# Recursive moments of an RC tree

A signal leaves a driver, runs along a copper trunk and reaches four gates through tungsten vias. Represented by lumped resistors and capacitors, this net is an RC tree. The power series of its transfer functions can be built one order at a time, without solving for any pole.

## Conventions and result

An ideal voltage source drives the root of the tree. The other nodes are numbered $1,\dots,n$. Node $k$ has one parent, to which it is joined by branch $k$ with resistance $R_k$, and a capacitance $C_k$ to ground. There are no other elements: no resistor to ground, no resistor that closes a loop, and no capacitor between two nodes. All elements are linear and constant in time.

Let $P(i)$ be the set of branches on the path from the source to node $i$. The shared path resistance is

$$R_{ik}=\sum_{b\in P(i)\cap P(k)}R_b .$$

The transfer function $H_i(s)=V_i(s)/V_{\rm in}(s)$ is defined for zero initial voltages, with $V(s)=\int_0^\infty v(t)e^{-st}\,dt$. Its moments are the coefficients in

$$H_i(s)=\sum_{p=0}^{\infty}m_p(i)\,s^p .$$

With this convention they include the signs and factorials of the expansion. The result is

$$m_0(i)=1,\qquad m_p(i)=-\sum_{k=1}^{n}R_{ik}C_k\,m_{p-1}(k)\quad(p\ge1).$$

## Derivation 1: voltage drops along paths

Work in the variable $s$. The current into capacitor $k$ is $sC_kV_k$. Let $D(b)$ be the set of nodes fed through branch $b$, node $b$ included. By Kirchhoff's current law, applied to this whole subtree, branch $b$ carries

$$I_b=\sum_{k\in D(b)}sC_kV_k .$$

Adding the voltage drops from the source to node $i$ gives

$$V_{\rm in}-V_i=\sum_{b\in P(i)}R_b\sum_{k\in D(b)}sC_kV_k .$$

Node $k$ lies in $D(b)$ exactly when branch $b$ lies in $P(k)$. Exchanging the sums therefore collects, for each $k$, the resistances common to both paths:

$$V_{\rm in}-V_i=s\sum_kR_{ik}C_kV_k .$$

Division by $V_{\rm in}$ yields

$$H_i(s)=1-s\sum_kR_{ik}C_kH_k(s).$$

These are $n$ linear equations for the $H_k$. The determinant of their coefficient matrix is a polynomial in $s$ that equals 1 at $s=0$. By Cramer's rule each $H_k$ is a rational function without a pole at $s=0$, so it has a power series there.

Insert the series on both sides. The coefficient of $s^0$ gives $m_0(i)=1$. For $p\ge1$, the factor $s$ on the right raises each power by one, so the coefficient of $s^p$ is

$$m_p(i)=-\sum_kR_{ik}C_km_{p-1}(k).$$

This is the result.

## Derivation 2: time integrals of a discharge

Now work in time, with the current law at single nodes. Hold the source at unit voltage until every node has reached 1, then switch it to zero at $t=0$. Let $w_k(t)$ be the node voltages afterwards, in units of the initial voltage, so that $w_k(0)=1$.

**Equation of motion.** Let $\pi(k)$ be the parent of $k$, with $w=0$ at the source. The total current leaving node $k$ through resistors is

$$(\mathbf Gw)_k=\frac{w_k-w_{\pi(k)}}{R_k}+\sum_{c:\,\pi(c)=k}\frac{w_k-w_c}{R_c},$$

and the capacitor supplies it:

$$C_k\frac{dw_k}{dt}=-(\mathbf Gw)_k .$$

**Decay.** Take all $R_k$ and $C_k$ positive. For any real vector $x$, with $x=0$ at the source,

$$x^{T}\mathbf Gx=\sum_k\frac{(x_k-x_{\pi(k)})^2}{R_k}.$$

This vanishes only if all $x_k$ equal the source value, zero. Hence $\mathbf G$ is symmetric, positive definite and invertible. With $\mathbf C=\mathrm{diag}(C_k)$, the matrix $\mathbf C^{-1}\mathbf G$ is similar to $\mathbf C^{-1/2}\mathbf G\mathbf C^{-1/2}$, so its eigenvalues are positive. Each $w_k$ is a finite sum of decaying exponentials, and the integrals below converge.

**Link to the moments.** By superposition, the response to a unit step from zero initial voltages is $1-w_k(t)$. Its transform is $H_k(s)/s$, so

$$H_k(s)=1-s\int_0^\infty w_k(t)e^{-st}\,dt .$$

For $|s|$ below the smallest decay rate, the exponential may be expanded under the integral. This gives $m_p(k)=(-1)^p\mu_p(k)$, with

$$\mu_0(k)=1,\qquad \mu_p(k)=\int_0^\infty\frac{t^{p-1}}{(p-1)!}\,w_k(t)\,dt\quad(p\ge1).$$

**Recursion.** Multiply the equation of motion by $-t^{p-1}/(p-1)!$ and integrate. For $p=1$ the capacitor side is $C_k[w_k(0)-w_k(\infty)]=C_k$. For $p\ge2$, integration by parts has vanishing boundary terms and leaves $C_k\mu_{p-1}(k)$. Both cases read

$$(\mathbf G\mu_p)_k=C_k\,\mu_{p-1}(k).$$

**Inverse of $\mathbf G$.** Fix $k$ and regard $R_{ik}$ as a voltage at each node $i$, with zero at the source. Across branch $i$ the difference $R_{ik}-R_{\pi(i)k}$ is $R_i$ if the branch lies in $P(k)$, and zero otherwise. Thus each branch of $P(k)$ carries unit current towards the source, and every other branch carries none. There are three kinds of node:

- At node $k$, unit current leaves towards the parent and none arrives from a child.
- At any other node on the path, unit current arrives from one child and leaves towards the parent.
- At a node off the path, no current flows.

The net current leaving node $i$ is therefore 1 for $i=k$ and 0 otherwise. So the matrix with entries $R_{ik}$ is $\mathbf G^{-1}$, and

$$\mu_p(i)=\sum_kR_{ik}C_k\mu_{p-1}(k).$$

Multiplication by $(-1)^p$ turns this into the stated recursion for $m_p$.

## What each route assumes

Both routes use the network defined at the start: linear, constant elements, one ideal source, and capacitors to ground. They differ in the rest.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Domain | algebra in $s$ | integrals over time |
| Kirchhoff's laws | current law for subtrees, voltage law along paths | current law at single nodes |
| Resistances | may be zero | positive, since $1/R_k$ appears |
| Capacitances | may be zero | positive at every node |
| Reason the series exists | determinant equals 1 at $s=0$ | exponential decay |

## Two passes per order

The double sum of Derivation 1 contains the algorithm. Given all $m_{p-1}(k)$, proceed as follows.

1. **Leaves to root.** For each node form $B_k=C_km_{p-1}(k)+\sum_{c:\,\pi(c)=k}B_c$.
2. **Root to leaves.** Starting from the value 0 at the source, form $m_p(k)=m_p(\pi(k))-R_kB_k$.

The first pass sums $C_km_{p-1}(k)$ over each subtree. The second adds the terms $-R_bB_b$ along each path. Together they reproduce the recursion. Each pass needs at most $n$ products and $n$ additions or subtractions, so one order costs at most $4n$ operations. The shared path resistances need not be stored.

**Check by hand.** Take two equal sections in series, each with $R$ and $C$, and set $x=sRC$. The first order gives $-2RC$ and $-3RC$ at nodes 1 and 2. The second order at node 2 is $(2+2\cdot3)(RC)^2=8(RC)^2$. Direct elimination uses $H_1=(1+x)H_2$ and $1=(1+x)H_1+xH_2$, hence

$$H_2=\frac1{1+3x+x^2}=1-3x+8x^2-\dots$$

## Worked net: trunk, vias and four gates

Nodes 1 to 4 are the taps along the trunk, and nodes 5 to 8 are the gates, with node $j+4$ attached to tap $j$. All element values are assumed, so the results belong to this model:

- driver resistance $R_{\rm d}$ = 1000 Ω (assumed), in series with the first trunk segment;
- trunk segment resistance $R_{\rm t}$ = 300 Ω (assumed), for each of four segments;
- via resistance $R_{\rm v}$ = 50 Ω (assumed), for each via;
- tap capacitance $C_{\rm t}$ = 2 fF and gate capacitance $C_{\rm g}$ = 1 fF (both assumed).

**First order.** Since $m_0=1$, the first pass adds capacitances. The trunk branches 1 to 4 obtain $B$ = 12 fF, 9 fF, 6 fF and 3 fF. The second pass starts with

$$m_1(1)=-(R_{\rm d}+R_{\rm t})B_1,$$

which is −15.6 ps. Each further segment subtracts $R_{\rm t}B_k$, and each via subtracts $R_{\rm v}C_{\rm g}$.

**Second order.** The same passes run again with $C_km_1(k)$ in place of $C_k$. The gates obtain:

| Gate node | $-m_1$ (ps) | $m_2$ (ps²) | $m_2/m_1^2$ |
|---|---|---|---|
| 5 | 15.65 | 293.5 | 1.20 |
| 6 | 18.35 | 347.2 | 1.03 |
| 7 | 20.15 | 384.3 | 0.946 |
| 8 | 21.05 | 403.3 | 0.910 |

The quantity $-m_1$ is called the Elmore delay. A single-pole model $1/(1+s\tau)$ with $\tau=-m_1$ has second moment $\tau^2=m_1^2$. The last column thus compares the tree with that model: the single pole gives too small a second moment at gate 5 and too large a one at gate 8.

How does the driver resistance affect this mismatch with the single-pole model? The plot shows $m_2/m_1^2$ at the four gates against $R_{\rm d}$, with $R_{\rm t}$ = 300 Ω, $R_{\rm v}$ = 50 Ω, $C_{\rm t}$ = 2 fF and $C_{\rm g}$ = 1 fF held fixed. The ratios lie far apart for a small driver resistance, most of all at gate 5, and all approach the single-pole value 1 as $R_{\rm d}$ grows.

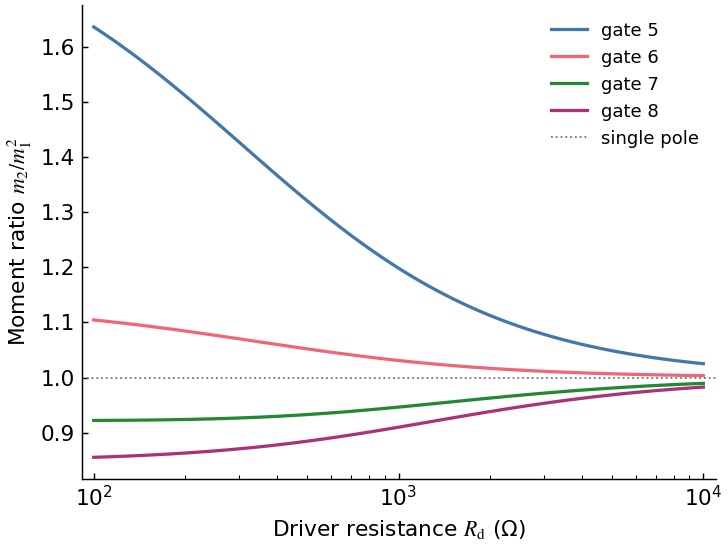

**A more resistive via.** Let the via to gate 8 gain an assumed $\Delta R$ = 200 Ω. This resistance enters $R_{ik}$ only for $i=k=8$. Therefore $-m_1(8)$ rises by $\Delta R\,C_{\rm g}$ = 0.200 ps, while $m_1$ at all other nodes stays the same. In the next order the changed $m_1(8)$ feeds every node. At gate 5,

$$\Delta m_2(5)=R_{58}C_{\rm g}\,(\Delta R\,C_{\rm g}),\qquad R_{58}=R_{\rm d}+R_{\rm t},$$

which is 0.260 ps². A change in one via thus leaves the Elmore delays of the other gates untouched and reaches their responses through the second moment.